Dear colleague,

The overlap of two $p$ functions on neighbouring nitrogen atoms, and the matrix elements of position between them, follow from one Gaussian integral and a three-term rule. Below I derive the rule twice, by integration by parts and by a generating function, and apply it to a model pair of $p$ functions at the N$_2$ separation of 2.074 bohr. Lengths are in bohr and Gaussian exponents in bohr$^{-2}$.

\section*{Conventions and result}

A Cartesian Gaussian is a product of an $x$, a $y$ and a $z$ factor, so its overlap and moment integrals are products of one-dimensional ones. Along $x$, take two unnormalised factors with real centres $A$, $B$, exponents $a,b>0$ and integer powers $i,j\ge 0$. With a third real point $C$ and an integer $e\ge 0$, define
\begin{equation}
S_{ij}^{e}=\int_{-\infty}^{\infty} x_A^{\,i}\,x_B^{\,j}\,x_C^{\,e}\,
\exp(-a x_A^2-b x_B^2)\,dx ,\qquad x_Q=x-Q .
\label{def}
\end{equation}
The index $e$ is the order of the moment about $C$; $e=0$ is the overlap. Further, let
\begin{equation}
p=a+b,\qquad \mu=\frac{ab}{p},\qquad P=\frac{aA+bB}{p},\qquad X_{QR}=Q-R .
\label{abbr}
\end{equation}
The claim is that, with the shorthand
\begin{equation}
D_{ij}^{e}=\frac{1}{2p}\left(i\,S_{i-1,j}^{e}+j\,S_{i,j-1}^{e}+e\,S_{ij}^{e-1}\right),
\label{D}
\end{equation}
each index is raised by
\begin{equation}
\begin{array}{rcl}
S_{i+1,j}^{e}&=&X_{PA}\,S_{ij}^{e}+D_{ij}^{e},\\[3pt]
S_{i,j+1}^{e}&=&X_{PB}\,S_{ij}^{e}+D_{ij}^{e},\\[3pt]
S_{ij}^{e+1}&=&X_{PC}\,S_{ij}^{e}+D_{ij}^{e},
\end{array}
\label{OS}
\end{equation}
starting from
\begin{equation}
S_{00}^{0}=\sqrt{\frac{\pi}{p}}\,\exp(-\mu X_{AB}^2).
\label{start}
\end{equation}
A term in (\ref{D}) whose prefactor $i$, $j$ or $e$ is zero is left out. These are the Obara--Saika recurrences. They are accompanied by the transfer relation
\begin{equation}
S_{i,j+1}^{e}=S_{i+1,j}^{e}+X_{AB}\,S_{ij}^{e}.
\label{transfer}
\end{equation}

Both derivations use one piece of algebra. Insert $x_A=x_P+X_{PA}$ and $x_B=x_P+X_{PB}$ into the exponent. The term linear in $x_P$ has the coefficient $2(aX_{PA}+bX_{PB})=2(pP-aA-bB)=0$. Since $X_{PA}=-bX_{AB}/p$ and $X_{PB}=aX_{AB}/p$, the constant term is $(ab^2+ba^2)X_{AB}^2/p^2=\mu X_{AB}^2$. Hence
\begin{equation}
a x_A^2+b x_B^2=p\,x_P^2+\mu X_{AB}^2 .
\label{product}
\end{equation}
The product of two Gaussians is one Gaussian centred at $P$, multiplied by the constant $K=\exp(-\mu X_{AB}^2)$.

\section*{First derivation: integration by parts}

By (\ref{product}), the integrand of (\ref{def}) is
\begin{equation}
F(x)=K\,x_A^{\,i}\,x_B^{\,j}\,x_C^{\,e}\,\exp(-p x_P^2).
\end{equation}
It is a polynomial times a decaying Gaussian, so it vanishes at both ends of the axis and the integral of its derivative is zero. The product rule gives one term for each polynomial factor and one for the Gaussian:
\begin{equation}
0=\int_{-\infty}^{\infty}\frac{dF}{dx}\,dx
=i\,S_{i-1,j}^{e}+j\,S_{i,j-1}^{e}+e\,S_{ij}^{e-1}
-2p\int_{-\infty}^{\infty}x_P\,F(x)\,dx .
\end{equation}
Solving for the last integral,
\begin{equation}
\int_{-\infty}^{\infty}x_P\,F(x)\,dx=D_{ij}^{e}.
\label{xP}
\end{equation}
Raising $i$ by one multiplies the integrand by $x_A=x_P+X_{PA}$. Therefore
\begin{equation}
S_{i+1,j}^{e}=\int_{-\infty}^{\infty}(x_P+X_{PA})\,F(x)\,dx
=D_{ij}^{e}+X_{PA}\,S_{ij}^{e}.
\end{equation}
Raising $j$ multiplies it by $x_B=x_P+X_{PB}$, and raising $e$ by $x_C=x_P+X_{PC}$. The same integral (\ref{xP}) appears each time, which gives the other two lines of (\ref{OS}).

The starting value is $K$ times the Gaussian integral $\int\exp(-p x_P^2)\,dx=\sqrt{\pi/p}$, which is (\ref{start}). For the transfer relation, write $x_B=x_A+X_{AB}$ under the integral for $S_{i,j+1}^{e}$; the two terms are the right-hand side of (\ref{transfer}).

\section*{Second derivation: a generating function}

Now collect all the integrals in one power series in three real variables:
\begin{equation}
Z(s,t,u)=\sum_{i,j,e=0}^{\infty}\frac{s^i\,t^j\,u^e}{i!\,j!\,e!}\,S_{ij}^{e}.
\label{Z}
\end{equation}
Inside the integral the sums are exponential series. The corresponding series of absolute values adds up to $\exp(|s x_A|+|t x_B|+|u x_C|)$. Multiplied by the Gaussian this is integrable, because the exponent of the Gaussian is quadratic in $x$ and the other is linear. Sum and integral may thus be exchanged, the series converges for all $s,t,u$, and
\begin{equation}
Z=K\int_{-\infty}^{\infty}\exp(s x_A+t x_B+u x_C-p x_P^2)\,dx .
\end{equation}
Let $w=s+t+u$. Measured from $P$, the linear part is $sX_{PA}+tX_{PB}+uX_{PC}+w x_P$. Completing the square,
\begin{equation}
w x_P-p x_P^2=-p\left(x_P-\frac{w}{2p}\right)^2+\frac{w^2}{4p},
\end{equation}
leaves a shifted Gaussian whose integral is $\sqrt{\pi/p}$. The result is
\begin{equation}
Z=K\sqrt{\frac{\pi}{p}}\,
\exp\left(sX_{PA}+tX_{PB}+uX_{PC}+\frac{(s+t+u)^2}{4p}\right).
\label{closed}
\end{equation}
At $s=t=u=0$ the series (\ref{Z}) reduces to $S_{00}^0$, so (\ref{closed}) contains (\ref{start}).

Differentiate (\ref{closed}) with respect to $s$:
\begin{equation}
\frac{\partial Z}{\partial s}=\left(X_{PA}+\frac{s+t+u}{2p}\right)Z .
\label{dZ}
\end{equation}
Compare the coefficients of $s^i t^j u^e/(i!\,j!\,e!)$ on the two sides. On the left, differentiation has moved the series down by one power of $s$, and the coefficient is $S_{i+1,j}^{e}$. On the right, $X_{PA}Z$ contributes $X_{PA}S_{ij}^{e}$. In $sZ$ the power $s^i$ comes from the term with $s^{i-1}/(i-1)!$, and $1/(i-1)!=i/i!$, so its coefficient is $i\,S_{i-1,j}^{e}$. Likewise $tZ$ gives $j\,S_{i,j-1}^{e}$ and $uZ$ gives $e\,S_{ij}^{e-1}$. Together these are the first line of (\ref{OS}).

The derivatives with respect to $t$ and $u$ replace $X_{PA}$ in (\ref{dZ}) by $X_{PB}$ and $X_{PC}$, and the same comparison yields the second and third lines. Subtracting the $s$ derivative from the $t$ derivative cancels the common fraction:
\begin{equation}
\frac{\partial Z}{\partial t}-\frac{\partial Z}{\partial s}
=(X_{PB}-X_{PA})\,Z=X_{AB}\,Z ,
\end{equation}
whose coefficients are the transfer relation (\ref{transfer}).

\section*{Two $p$ functions at the N$_2$ distance}

Put the $x$ axis along the bond, with $A=0$ and $B=R=2.074$ bohr. Give each atom one $p$ Gaussian, with the assumed exponents $a=0.9$ and $b=0.4$ bohr$^{-2}$. The numbers below belong to this model pair. Both $p$ functions point along $+x$ for $\sigma$ and along $+y$ for $\pi$. Then
\begin{equation}
X_{AB}=-R,\qquad X_{PA}=\frac{bR}{p},\qquad X_{PB}=-\frac{aR}{p}.
\end{equation}
Along the bond, two steps of (\ref{OS}) give
\begin{equation}
S_{01}^0=X_{PB}S_{00}^0,\qquad
S_{11}^0=X_{PA}S_{01}^0+\frac{S_{00}^0}{2p}
=\frac{1-2\mu R^2}{2p}\,S_{00}^0 .
\end{equation}
Across the bond the centres coincide. Writing $T$ for these integrals, $T_{00}=\sqrt{\pi/p}$ and $T_{11}=T_{00}/(2p)$.

The unnormalised overlaps are $S_{11}^0T_{00}^2$ for $\sigma$ and $S_{00}^0T_{11}T_{00}$ for $\pi$. The self-overlap of a $p$ Gaussian follows by setting $b=a$ and $R=0$; it is $(4a)^{-1}(\pi/2a)^{3/2}$. Dividing by the square roots of the two self-overlaps,
\begin{equation}
S_\pi=\left(\frac{2\sqrt{ab}}{p}\right)^{5/2}\exp(-\mu R^2),\qquad
S_\sigma=(1-2\mu R^2)\,S_\pi .
\label{sp}
\end{equation}
For the model pair, $S_\pi=0.249$ and $S_\sigma=-0.344$. The $\sigma$ overlap changes sign at $R=1/\sqrt{2\mu}=1.34$ bohr. The N$_2$ distance lies beyond that point, so $S_\sigma$ is negative for parallel arrows; reversing the arrow on one atom makes it positive. Its magnitude exceeds that of $S_\pi$ because $\mu R^2>1$ here.

Whereas $S_\pi$ stays positive and falls steadily as the atoms separate, $S_\sigma$ starts from the same value at $R=0$, changes sign and passes through a negative minimum before it decays. The figure shows both normalised overlaps (\ref{sp}) against $R$, with the exponents held at $a=0.9$ and $b=0.4$ bohr$^{-2}$; vertical lines mark the zero of $S_\sigma$ and the N$_2$ distance.

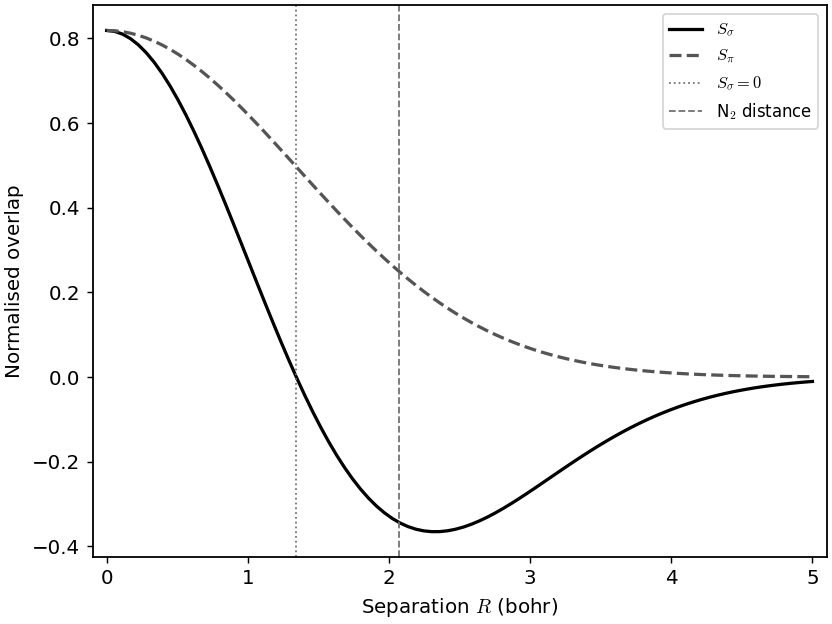

For the first moment, let $C$ be the bond midpoint, so that $X_{PC}=(b-a)R/(2p)$. The third line of (\ref{OS}) gives
\begin{equation}
S_{11}^1=X_{PC}S_{11}^0+\frac{S_{01}^0+S_{10}^0}{2p},\qquad
S_{00}^1=X_{PC}S_{00}^0 .
\end{equation}
Because $X_{PA}+X_{PB}=2X_{PC}$, the normalised matrix elements of $x_C$ are
\begin{equation}
M_\sigma=X_{PC}\,(3-2\mu R^2)\,S_\pi,\qquad M_\pi=X_{PC}\,S_\pi .
\end{equation}
They are $M_\sigma=-0.0613$ bohr and $M_\pi=-0.0992$ bohr. For equal exponents $P$ is the midpoint and both vanish.

Since $x_A=x_C+R/2$, moving the origin from the midpoint to nucleus $A$ adds $(R/2)S_\sigma$ to $M_\sigma$, which becomes −0.418 bohr.

The unnormalised integrals along the bond have these values:

\begin{center}
\begin{tabular}{lrl}
Integral & Value & Unit \\ \hline
$S_{00}^0$ & $0.4724$ & bohr \\
$S_{10}^0$ & $0.3014$ & bohr$^2$ \\
$S_{01}^0$ & $-0.6782$ & bohr$^2$ \\
$S_{20}^0$ & $0.3740$ & bohr$^3$ \\
$S_{11}^0$ & $-0.2511$ & bohr$^3$ \\
$S_{11}^1$ & $-0.04476$ & bohr$^4$
\end{tabular}
\end{center}

The transfer relation supplies a second path to the fifth entry: $S_{11}^0=S_{20}^0-R\,S_{10}^0$.

\section*{What each route assumes}

Both routes assume real centres, positive exponents, non-negative integer powers and the product identity (\ref{product}). The step to three dimensions also assumes that each function and each operator factorises in $x$, $y$ and $z$.

The first route assumes in addition that the integrand is differentiable and vanishes at $\pm\infty$. The recurrences then follow without the value of any integral; the Gaussian integral enters through the starting value. The argument also survives if $x_C^{\,e}$ is replaced by a smooth function $f(x)$ that, with its derivative, grows no faster than a polynomial: the term $e\,S_{ij}^{e-1}$ becomes the integral containing $f'(x)$.

The second route assumes that sum and integral may be exchanged, which the absolute convergence shown above secures, and that equal convergent power series have equal coefficients. The closed form (\ref{closed}) holds every overlap and moment at once: $S_{ij}^{e}$ is its derivative of order $i$ in $s$, $j$ in $t$ and $e$ in $u$, taken at $s=t=u=0$.